# Cumulants, additivity and the quartic oscillator

Let $H(\lambda)=H_0+\lambda V$, with $H_0$ and $V$ Hermitian. The unperturbed eigenstates are orthonormal, $H_0|k\rangle=\varepsilon_k|k\rangle$, and the ground state $|0\rangle$ is non-degenerate. Write $\Delta_k=\varepsilon_k-\varepsilon_0$, and let the gap $\Delta>0$ be the smallest $\Delta_k$ with $k\ne0$. We abbreviate $V_{kl}=\langle k|V|l\rangle$ and $\langle X\rangle=\langle0|X|0\rangle$. The Rayleigh-Schrödinger coefficients $E^{(n)}$ are defined by the expansion of the eigenvalue that starts from $\varepsilon_0$:

$$E(\lambda)=\varepsilon_0+\sum_{n\ge1}\lambda^nE^{(n)}.$$

The imaginary times $\tau$ and $\beta$ have the dimension of inverse energy, so that $\hbar$ is absorbed in them. An operator evolves as $X(\tau)=e^{\tau H_0}Xe^{-\tau H_0}$, and the symbol $T$ places later times to the left, with no change of sign.

Problems 1 to 7 assume a state space of finite dimension, and Problem 8 extends the result to the oscillator. Answer each question marked **Predict** before reading the step that follows it.

## Problem 1. The energy from a matrix element

Define $Z(\beta)=e^{\beta\varepsilon_0}\langle e^{-\beta H}\rangle$. Show that $E^{(n)}$ follows from the large-$\beta$ behaviour of $[\lambda^n]\ln Z$, the coefficient of $\lambda^n$ in $\ln Z$.

**Solution.** For real $\lambda$, expand $|0\rangle$ in eigenstates of $H$. Then $Z$ is a sum of exponentials, to which the perturbed ground state contributes $w\,e^{-\beta(E-\varepsilon_0)}$. Here $w$ is its squared overlap with $|0\rangle$.

> **Predict.** How does the logarithm separate the overlap from the energy shift?

The overlap becomes a constant, and the shift becomes a term linear in $\beta$. To compare Taylor coefficients we need a bound on the remaining terms that is uniform in $\lambda$.

By the Rellich-Kato theorem for a simple eigenvalue, $E(\lambda)$ and its spectral projector $P(\lambda)$ are analytic on a small closed disc around $\lambda=0$ in the complex plane, and so is $w=\langle P\rangle$. Choose the disc so small that $|w-1|<1/2$ and $|E-\varepsilon_0|<\Delta/4$, and that the other eigenvalues stay inside a fixed contour on which $\operatorname{Re}z\ge\varepsilon_0+3\Delta/4$. Writing $e^{-\beta H}(1-P)$ as the integral of the resolvent along that contour bounds it by a constant times $e^{-\beta(\varepsilon_0+3\Delta/4)}$. Therefore

$$Z=w\,e^{-\beta(E-\varepsilon_0)}(1+\rho),\qquad |\rho|\le Ke^{-\beta\Delta/2},$$

with $K$ independent of $\lambda$ and $\beta$. For large $\beta$, the function $\ln(1+\rho)$ is analytic on the disc, and Cauchy's estimate makes each of its Taylor coefficients tend to zero. Since $\ln w$ does not depend on $\beta$,

$$E^{(n)}=-\lim_{\beta\to\infty}\frac1\beta\,[\lambda^n]\ln Z.\tag{1}$$

## Problem 2. The series in moments

Expand $Z$ in powers of $\lambda$, and express its coefficients through the matrix elements of $V$.

**Solution.** The operator $U(\beta)=e^{\beta H_0}e^{-\beta H}$ has the average $\langle U\rangle=Z$. It obeys $dU/d\beta=-\lambda V(\beta)U$ with $U(0)=1$. Integrating and iterating gives, at order $n$, the integral of $(-\lambda)^nV(\tau_1)\cdots V(\tau_n)$ over the region $\beta>\tau_1>\dots>\tau_n>0$.

> **Predict.** What factor appears if each time runs independently from $0$ to $\beta$?

The cube consists of $n!$ ordered regions, and under $T$ each gives the same integral. With the *moments* $M_n=\langle T\,V(\tau_1)\cdots V(\tau_n)\rangle$, which are symmetric in their arguments,

$$Z=1+\sum_{n\ge1}\frac{(-\lambda)^n}{n!}\int_{[0,\beta]^n}M_n\,d\tau_1\cdots d\tau_n.\tag{2}$$

For $\tau_1>\dots>\tau_n$, introduce the intervals $s_i=\tau_i-\tau_{i+1}$ and insert a complete set of states between neighbouring operators:

$$M_n=\sum_{k_1,\dots,k_{n-1}}V_{0k_1}e^{-\Delta_{k_1}s_1}V_{k_1k_2}\cdots e^{-\Delta_{k_{n-1}}s_{n-1}}V_{k_{n-1}0}.\tag{3}$$

The moments are thus unchanged by a common shift of all times. The sums include the ground state, for which $\Delta_0=0$ and the exponential does not decay. For example, the term with every $k_i=0$ contributes $(-\lambda\beta V_{00})^n/n!$ to $Z$. By (1), such higher powers of $\beta$ must cancel in the logarithm.

## Problem 3. The logarithm in cumulants

Take operators $X_1(\tau_1),\dots,X_n(\tau_n)$. For a subset $S$ of the labels, let $M(S)$ be the time-ordered average of the operators in $S$, with $M(\varnothing)=1$. Form the polynomial

$$\Phi(j_1,\dots,j_n)=\sum_SM(S)\prod_{i\in S}j_i.$$

The *cumulant*, or connected average, $C(S)$ is the coefficient of $\prod_{i\in S}j_i$ in the power series of $\ln\Phi$. Find the first three cumulants, and express $\ln Z$ through cumulants of $V$.

**Solution.** Expanding the logarithm gives $C(1)=M(1)$ and

$$C(12)=M(12)-M(1)M(2),$$

$$\begin{aligned}C(123)={}&M(123)-M(12)M(3)-M(13)M(2)\\&-M(23)M(1)+2M(1)M(2)M(3).\end{aligned}$$

Every term of a cumulant contains each of its operators once, so a cumulant is linear in each operator.

Now write $\Phi=\exp(\ln\Phi)$ and collect the coefficient of $\prod_{i\in S}j_i$. Each contribution divides $S$ into disjoint non-empty blocks. The $r!$ orders of $r$ blocks cancel the $1/r!$ of the exponential, which leaves a sum over the partitions $\pi$ of $S$:

$$M(S)=\sum_\pi\ \prod_{B\in\pi}C(B).\tag{4}$$

The partition with a single block gives $C(S)$ itself, so (4) determines the cumulants recursively.

Set every $X_i=V$, write $C_n=\langle T\,V(\tau_1)\cdots V(\tau_n)\rangle_c$, and let $c_n(\beta)$ be the integral of $C_n$ over $[0,\beta]^n$.

> **Predict.** When (4) is inserted in (2), the integral factorises over the blocks. What function of the $c_n$ results?

An exponential results. The number of partitions of $n$ labels with $r_k$ blocks of size $k$ is $n!/\prod_k(k!)^{r_k}r_k!$. Its numerator cancels the $1/n!$ in (2), and the sum over $n$ frees the $r_k$ from the constraint $\sum_kkr_k=n$:

$$Z=\prod_{k\ge1}\sum_{r_k\ge0}\frac1{r_k!}\left[\frac{(-\lambda)^kc_k}{k!}\right]^{r_k}.$$

As an identity between power series, therefore,

$$\ln Z=\sum_{n\ge1}\frac{(-\lambda)^n}{n!}\,c_n(\beta).\tag{5}$$

## Problem 4. When a cumulant vanishes

(a) Suppose that the labels fall into two non-empty groups $Q$ and $R$ such that $M(S)=M(S\cap Q)\,M(S\cap R)$ for every subset $S$. Show that the cumulant of all the labels vanishes.

(b) Deduce that $C_n$ decays exponentially with the spread $L=\max_i\tau_i-\min_i\tau_i$.

**Solution.** (a) The assumption makes the polynomial factorise, $\Phi=\Phi_Q\Phi_R$, with each factor depending on the variables of its own group. Hence $\ln\Phi=\ln\Phi_Q+\ln\Phi_R$. No term of this sum contains variables from both groups, so the coefficient of $j_1\cdots j_n$ is zero. We call this the *factorisation lemma*.

(b) Order the times. By (3), each moment of a subset of the operators is a finite sum of exponentials of the intervals. The cumulant is a polynomial in these moments, so it is a finite sum of terms proportional to $\exp(-\sum_ia_is_i)$. Each rate $a_i$ is a sum of excitation energies and is therefore either zero or at least $\Delta$. Collect the terms with equal sets of rates.

> **Predict.** Can a term with $a_i=0$ survive this collection? Let $s_i$ grow while the other intervals stay fixed.

As $s_i\to\infty$, the evolution operator $e^{-s_i(H_0-\varepsilon_0)}$ across that interval tends to $|0\rangle\langle0|$. Every moment then factorises between the later and the earlier operators, and the lemma gives $C_n\to0$. This limit is also the sum of the terms with $a_i=0$. Distinct exponentials of the other intervals are linearly independent, so each such term has coefficient zero.

Every surviving rate is consequently at least $\Delta$. Since $L=\sum_is_i$, there is a constant $K_n$ with

$$|C_n|\le K_ne^{-\Delta L}.\tag{6}$$

By symmetry the bound holds for every ordering of the times.

## Problem 5. The cumulant formula

Combine (1), (5) and (6) into a formula for $E^{(n)}$ that does not contain $\beta$.

**Solution.** Use $\tau_1$ and the relative times $u_i=\tau_i-\tau_1$ as variables, with $u_1=0$. The cumulant does not depend on $\tau_1$, because the moments are unchanged by a common shift.

> **Predict.** For fixed relative times, how long is the range of $\tau_1$ that keeps all the times inside $[0,\beta]$?

The conditions are $\tau_1\ge-\min_iu_i$ and $\tau_1\le\beta-\max_iu_i$. The range has length $\beta-L$ if $L<\beta$ and is empty otherwise. Thus

$$\frac{c_n(\beta)}\beta=\int_{\mathbb R^{n-1}}\max\!\left(1-\frac L\beta,\,0\right)C_n(0,u_2,\dots,u_n)\,du_2\cdots du_n.$$

The first factor lies between $0$ and $1$ and tends to $1$. The bound (6) is integrable, since $L\ge|u_i|$ for each $i$. Dominated convergence allows the limit to be taken under the integral. Inserting it in (5) and (1), and renaming the variables, we obtain

$$\boxed{E^{(n)}=\frac{(-1)^{n-1}}{n!}\int_{\mathbb R^{n-1}}\langle T\,V(0)V(\tau_2)\cdots V(\tau_n)\rangle_c\,d\tau_2\cdots d\tau_n}\tag{7}$$

For $n=1$ there is no integral, and $E^{(1)}=V_{00}$.

The domain consists of $n!$ orderings of the $n$ times. In each of them the change to successive intervals has a Jacobian of unit magnitude, and the symmetry of $C_n$ makes the contributions equal. An equivalent form is therefore

$$E^{(n)}=(-1)^{n-1}\int_0^\infty ds_1\cdots\int_0^\infty ds_{n-1}\,C_n,\tag{8}$$

with $C_n$ evaluated for $\tau_1>\dots>\tau_n$.

## Problem 6. Recovering the sums over states

Evaluate (8) for $n=2$ and $n=3$.

**Solution.** A multiple of the identity factors out of every moment. By the lemma, any cumulant with $n\ge2$ that contains it vanishes.

> **Predict.** Which constant should be subtracted from $V$ to make the second and third cumulants equal to moments?

Subtract $V_{00}$. By linearity, $\bar V=V-V_{00}$ has the same cumulants as $V$ for $n\ge2$. Its mean is zero, so the subtracted terms in $C(12)$ and $C(123)$ vanish. Equation (3) applied to $\bar V$ gives

$$C_2=\sum_{k\ne0}|V_{k0}|^2e^{-\Delta_ks_1},$$

$$C_3=\sum_{k,l\ne0}V_{0k}(V_{kl}-V_{00}\delta_{kl})V_{l0}\,e^{-\Delta_ks_1-\Delta_ls_2}.$$

The ground state drops out of the sums because $\bar V_{00}=0$. Each integral in (8) supplies one energy denominator:

$$E^{(2)}=-\sum_{k\ne0}\frac{|V_{k0}|^2}{\Delta_k},\qquad E^{(3)}=\sum_{k,l\ne0}\frac{V_{0k}(V_{kl}-V_{00}\delta_{kl})V_{l0}}{\Delta_k\Delta_l}.\tag{9}$$

These are the Rayleigh-Schrödinger sums of second and third order.

## Problem 7. Additivity at every order

(a) Let $H_0=H_{0A}+H_{0B}$ and $V=V_A+V_B$, where the operators labelled $A$ and $B$ act on different factors of a tensor product. Each subsystem has a non-degenerate unperturbed ground state. Prove that $E^{(n)}$ is additive.

(b) Follow the cancellation at fourth order for $N$ independent two-level systems, each with unperturbed Hamiltonian $\Delta|1\rangle\langle1|$ and perturbation $v(|0\rangle\langle1|+|1\rangle\langle0|)$, with $v$ real.

**Solution.** (a) The ground state of $H_0$ is the product of the two ground states. It is non-degenerate, and its gap is the smaller of the two gaps, so (7) applies. The evolution separates as $V(\tau)=V_A(\tau)+V_B(\tau)$, and the two parts commute at all times. By linearity, $C_n$ is a sum of $2^n$ cumulants, one for each way of assigning $A$ or $B$ to the $n$ times.

> **Predict.** How many of these cumulants can be different from zero?

At most two can. In any moment, the $A$ operators can be moved past the $B$ operators without disturbing the time order within either group. The average in the product state then factorises, and the lemma removes every mixed cumulant. This leaves $C_n=C_n^A+C_n^B$, and (7) gives

$$E^{(n)}_{A+B}=E^{(n)}_A+E^{(n)}_B\qquad\text{for every }n\ge1.\tag{10}$$

By induction, $N$ identical independent subsystems have $N$ times the coefficient of one. The series cut off at any order is therefore *extensive*: it is proportional to $N$.

(b) A non-zero moment must flip each subsystem an even number of times. The odd moments vanish, and $M_2=Nv^2e^{-\Delta|\tau_1-\tau_2|}$. For four ordered times define

$$f=e^{-\Delta(s_1+s_3)},\qquad g=e^{-\Delta(s_1+2s_2+s_3)}.$$

Four flips of one subsystem give $v^4f$. Two flips each of two different subsystems give $v^4f$ for the pairing $(12)(34)$, and $v^4g$ for each of $(13)(24)$ and $(14)(23)$. Counting the choices of subsystems,

$$M_4=Nv^4f+N(N-1)v^4(f+2g).$$

> **Predict.** This moment contains $N^2$, and $f$ does not decay with $s_2$. What does the cumulant do with these two features?

It removes both. By (4), we subtract the three products of second moments, whose sum is $N^2v^4(f+2g)$. The remainder is $C_4=-2Nv^4g$, and (8) gives

$$E^{(4)}=\frac{2Nv^4}{\Delta\cdot2\Delta\cdot\Delta}=\frac{Nv^4}{\Delta^3}.$$

Direct diagonalisation gives the same coefficient, because each subsystem has the lower eigenvalue

$$\frac{\Delta-\sqrt{\Delta^2+4\lambda^2v^2}}2=-\frac{\lambda^2v^2}\Delta+\frac{\lambda^4v^4}{\Delta^3}-\cdots.$$

## Problem 8. The oscillator and Wick contraction

Consider

$$H=\frac{p^2}{2m}+\frac12m\omega^2x^2+\kappa x^4,\qquad\kappa\ge0.$$

Justify the use of (7), and write its cumulants as sums over diagrams.

**Solution.** Measure energy in units of $\hbar\omega$ and imaginary time in units of $1/(\hbar\omega)$. With $q=x\sqrt{m\omega/\hbar}=(a+a^\dagger)/\sqrt2$ and $[a,a^\dagger]=1$,

$$H_0=a^\dagger a+\tfrac12,\qquad V=q^4,\qquad\lambda=\frac{\kappa\hbar}{m^2\omega^3}.$$

The operator $q^4$ changes the level number by at most four. Both the Rayleigh-Schrödinger recursion for $E^{(n)}$ and the moments in $C_n$ apply $V$ at most $n$ times to $|0\rangle$, with operators diagonal in the level number in between. Deleting all levels above $4n$ therefore changes neither side of (7). The finite-dimensional proof then applies to each coefficient of the formal series, and convergence of the series is not required.

The evolved coordinate is $q(\tau)=(ae^{-\tau}+a^\dagger e^{\tau})/\sqrt2$, so the contraction of two coordinates is

$$G(\tau-\tau')=\langle T\,q(\tau)q(\tau')\rangle=\tfrac12e^{-|\tau-\tau'|}.$$

In an ordered product of exponentials $e^{j_iq(\tau_i)}$, move every $a$ to the right of every $a^\dagger$. The commutators are numbers, so the Baker-Campbell-Hausdorff formula gives Wick's theorem in the form

$$\Big\langle T\prod_ie^{j_iq(\tau_i)}\Big\rangle=\exp\Big[\tfrac12G(0)\sum_ij_i^2+\sum_{i<k}j_ij_kG(\tau_i-\tau_k)\Big].\tag{11}$$

The moment $M_n$ is the coefficient of $\prod_i(j_i^4/4!)$ in (11). Represent a term by a *diagram* with one labelled vertex for each time. Taking $\ell_i$ factors of $j_i^2$ puts $\ell_i$ loops on vertex $i$. Taking $b_{ik}=b_{ki}$ factors of $j_ij_k$ puts $b_{ik}$ lines between vertices $i$ and $k$. The number of lines joining vertex $i$ to the others is then

$$d_i=\sum_{k\ne i}b_{ik}=4-2\ell_i.$$

There are $2n$ contractions in all, each with a factor $1/2$. Expanding the exponential in (11) gives the diagram the value

$$\frac W{4^n}\exp\Big[-\sum_{i<k}b_{ik}|\tau_i-\tau_k|\Big],\qquad W=\prod_i\frac{4!}{2^{\ell_i}\ell_i!}\prod_{i<k}\frac1{b_{ik}!}.\tag{12}$$

The weight $W$ counts the pairings of the $4n$ coordinates that produce the diagram. Its vertex factor is $24$, $12$ or $3$ for a vertex with no loop, one loop or two loops.

> **Predict.** Which diagrams remain when the moment is replaced by the cumulant?

The connected diagrams remain, those in which lines lead from any vertex to any other. Each diagram splits uniquely into connected components, and its value (12) is the product of their values. The moment is thus a sum over partitions of the vertices, with a sum of connected diagrams for each block. This is the relation (4), which determines the cumulants uniquely. Hence $C_n$ is the sum of the connected diagrams on $n$ labelled vertices.

## Problem 9. First and second order

Find $E^{(1)}$ and $E^{(2)}$ for the oscillator.

**Solution.** A single vertex carries two loops and has $W=3$, so $E^{(1)}=3/4$.

For two vertices, $d_1=d_2=b_{12}$, and this number is $0$, $2$ or $4$.

> **Predict.** Which of the three cases is absent from $C_2$, and at what rates do the other two decay?

The case $b_{12}=0$, with $W=9$, is disconnected and is absent. The case $b_{12}=2$ has $W=12^2/2!=72$ and decays at rate $2$. The case $b_{12}=4$ has $W=24^2/4!=24$ and decays at rate $4$. The three weights add up to $105$, which equals $7!!$, the number of pairings of eight objects.

Dividing the connected weights by $4^2$,

$$C_2(0,\tau)=\tfrac92e^{-2|\tau|}+\tfrac32e^{-4|\tau|}.$$

The two exponentials have integrals $1$ and $1/2$ over the real line, so (7) gives

$$E^{(2)}=-\frac12\left(\frac92+\frac34\right)=-\frac{21}{8}.$$

## Problem 10. Third order

Find $E^{(3)}$ from the diagrams, and check it against (9).

**Solution.** A disconnected diagram on three vertices has an isolated vertex, with $d_i=0$. In a connected diagram each $d_i$ is therefore $2$ or $4$. These numbers fix the lines through $b_{12}=(d_1+d_2-d_3)/2$ and its permutations.

> **Predict.** How many types of connected diagram are there, and how many labellings does each have?

There are four types, with none, one, two or three of the $d_i$ equal to $4$. They have $\nu=1,3,3,1$ labellings respectively.

For the ordering $\tau_1>\tau_2>\tau_3$, the exponent in (12) is

$$-b_{12}s_1-b_{23}s_2-b_{13}(s_1+s_2)=-d_1s_1-d_3s_2,$$

and the integral over the two intervals is $1/(d_1d_3)$. Each pair of vertices occupies the two outer positions in two of the six orderings. The integral of the exponential over the whole plane of relative times is thus

$$J=2\left(\frac1{d_1d_2}+\frac1{d_1d_3}+\frac1{d_2d_3}\right)=\frac{2(d_1+d_2+d_3)}{d_1d_2d_3}.$$

| $(d_1,d_2,d_3)$ | $(b_{12},b_{13},b_{23})$ | $\nu$ | $W$ | $J$ | $\nu WJ$ |
|---|---|---|---|---|---|
| (2, 2, 2) | (1, 1, 1) | 1 | 1728 | 3/2 | 2592 |
| (4, 2, 2) | (2, 2, 0) | 3 | 864 | 1 | 2592 |
| (4, 4, 2) | (3, 1, 1) | 3 | 1152 | 5/8 | 2160 |
| (4, 4, 4) | (2, 2, 2) | 1 | 1728 | 3/8 | 648 |

The table contains $\sum\nu W=9504$ pairings. The disconnected diagrams have three isolated vertices, or one isolated vertex beside a connected pair, and they contain 891 pairings. The total equals $11!!$, the number of pairings of twelve objects.

Adding the last column and using (7),

$$E^{(3)}=\frac{7992}{3!\,4^3}=\frac{333}{16}.$$

For the check, expand $(a+a^\dagger)^4/4$. The matrix of $V$ is real and symmetric, and its non-zero elements are

$$\begin{aligned}V_{kk}&=\tfrac34(2k^2+2k+1),\\V_{k+2,k}&=\tfrac12(2k+3)\sqrt{(k+1)(k+2)},\\V_{k+4,k}&=\tfrac14\sqrt{(k+1)(k+2)(k+3)(k+4)}.\end{aligned}\tag{13}$$

Here $\Delta_k=k$, and the sums in (9) run over levels $2$ and $4$. The squares $V_{20}^2=9/2$ and $V_{40}^2=3/2$ reproduce the two amplitudes in $C_2$. At third order, the term $k=l=2$ gives 10.1250, the term $k=l=4$ gives 2.8125, and the two cross terms together give 7.8750. Their sum is 20.8125, equal to the result from the diagrams.

## Problem 11. Many quartic oscillators

Find the ground-state energy of $N$ identical, uncoupled quartic oscillators through third order. For $\lambda=0.02$, compare the result with a numerical diagonalisation, first for one oscillator and then for $N=100$.

**Solution.** The perturbation is $V=\sum_\alpha q_\alpha^4$, so every vertex carries an oscillator label $\alpha$. Ladder operators of different oscillators commute, and the contraction becomes $\delta_{\alpha\alpha'}G(\tau-\tau')$.

> **Predict.** What power of $N$ multiplies a diagram with $r$ connected components?

All vertices in a component must carry the same label, and the labels of different components are summed independently. The factor is $N^r$. The moment $M_n$ thus contains powers up to $N^n$, whereas the cumulant has $r=1$ and is proportional to $N$, as (10) requires. Restoring the units, the formal series is

$$\boxed{E=N\hbar\omega\left[\frac12+\frac34\lambda-\frac{21}{8}\lambda^2+\frac{333}{16}\lambda^3+\cdots\right],\qquad\lambda=\frac{\kappa\hbar}{m^2\omega^3}}\tag{14}$$

For the comparison, note that (13) couples levels of equal parity. Diagonalising $H_0+\lambda V$ for one oscillator in the 20 lowest even levels gives the lowest eigenvalue 0.5140864 in units of $\hbar\omega$. A basis of 15 even levels gives the same printed digits. The partial sums of (14) for $N=1$, in the same units, are:

| Highest order kept | Partial sum | Partial sum minus eigenvalue |
|---|---|---|
| 1 | 0.5150000 | 0.0009136 |
| 2 | 0.5139500 | -0.0001364 |
| 3 | 0.5141165 | 0.0000301 |

At this coupling, the second and third orders each reduce the magnitude of the difference.

Does each further order still help at other couplings? The plot shows the magnitude of the difference against $\lambda$ for one oscillator, with the eigenvalue found in the same basis of even levels; at weak coupling the curves have slopes $2$, $3$ and $4$ on the logarithmic axes, as set by the first omitted power of $\lambda$. Near $\lambda=0.1$ the third order stops improving on the second, and at the largest couplings shown each added order makes the result worse.

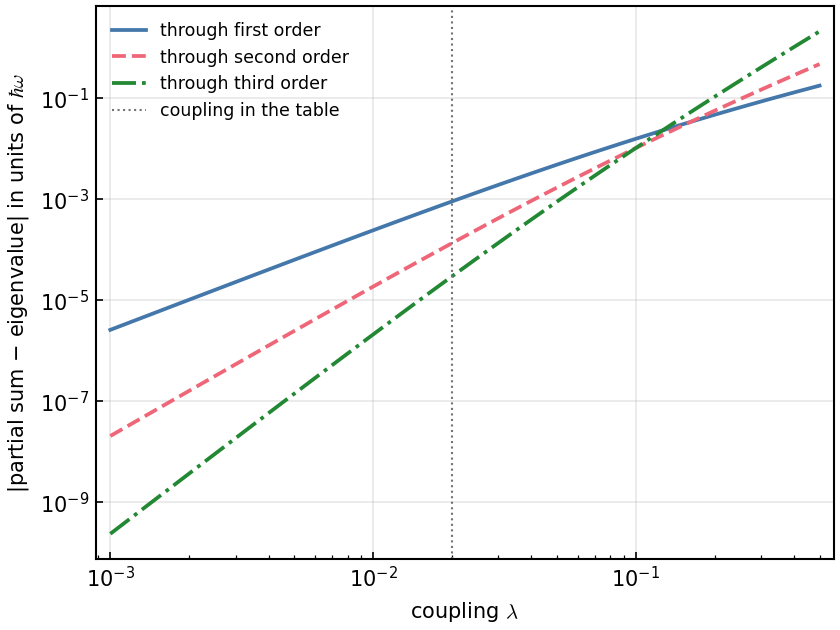

> **Predict.** For $N=100$ the first-order shift is 1.50 $\hbar\omega$, larger than the unperturbed gap $\hbar\omega$. Does the relative error of the third-order sum grow with $N$?

It does not. The Hamiltonian is a sum of $N$ copies acting on different factors, so its lowest eigenvalue in the product basis is $N$ times that of one copy, here 51.4086 $\hbar\omega$. By (10), the third-order sum is also multiplied by $N$, and it equals 51.4117 $\hbar\omega$. The factor $N$ cancels in the ratio, and the relative difference is 5.8 × 10⁻⁵ for every $N$.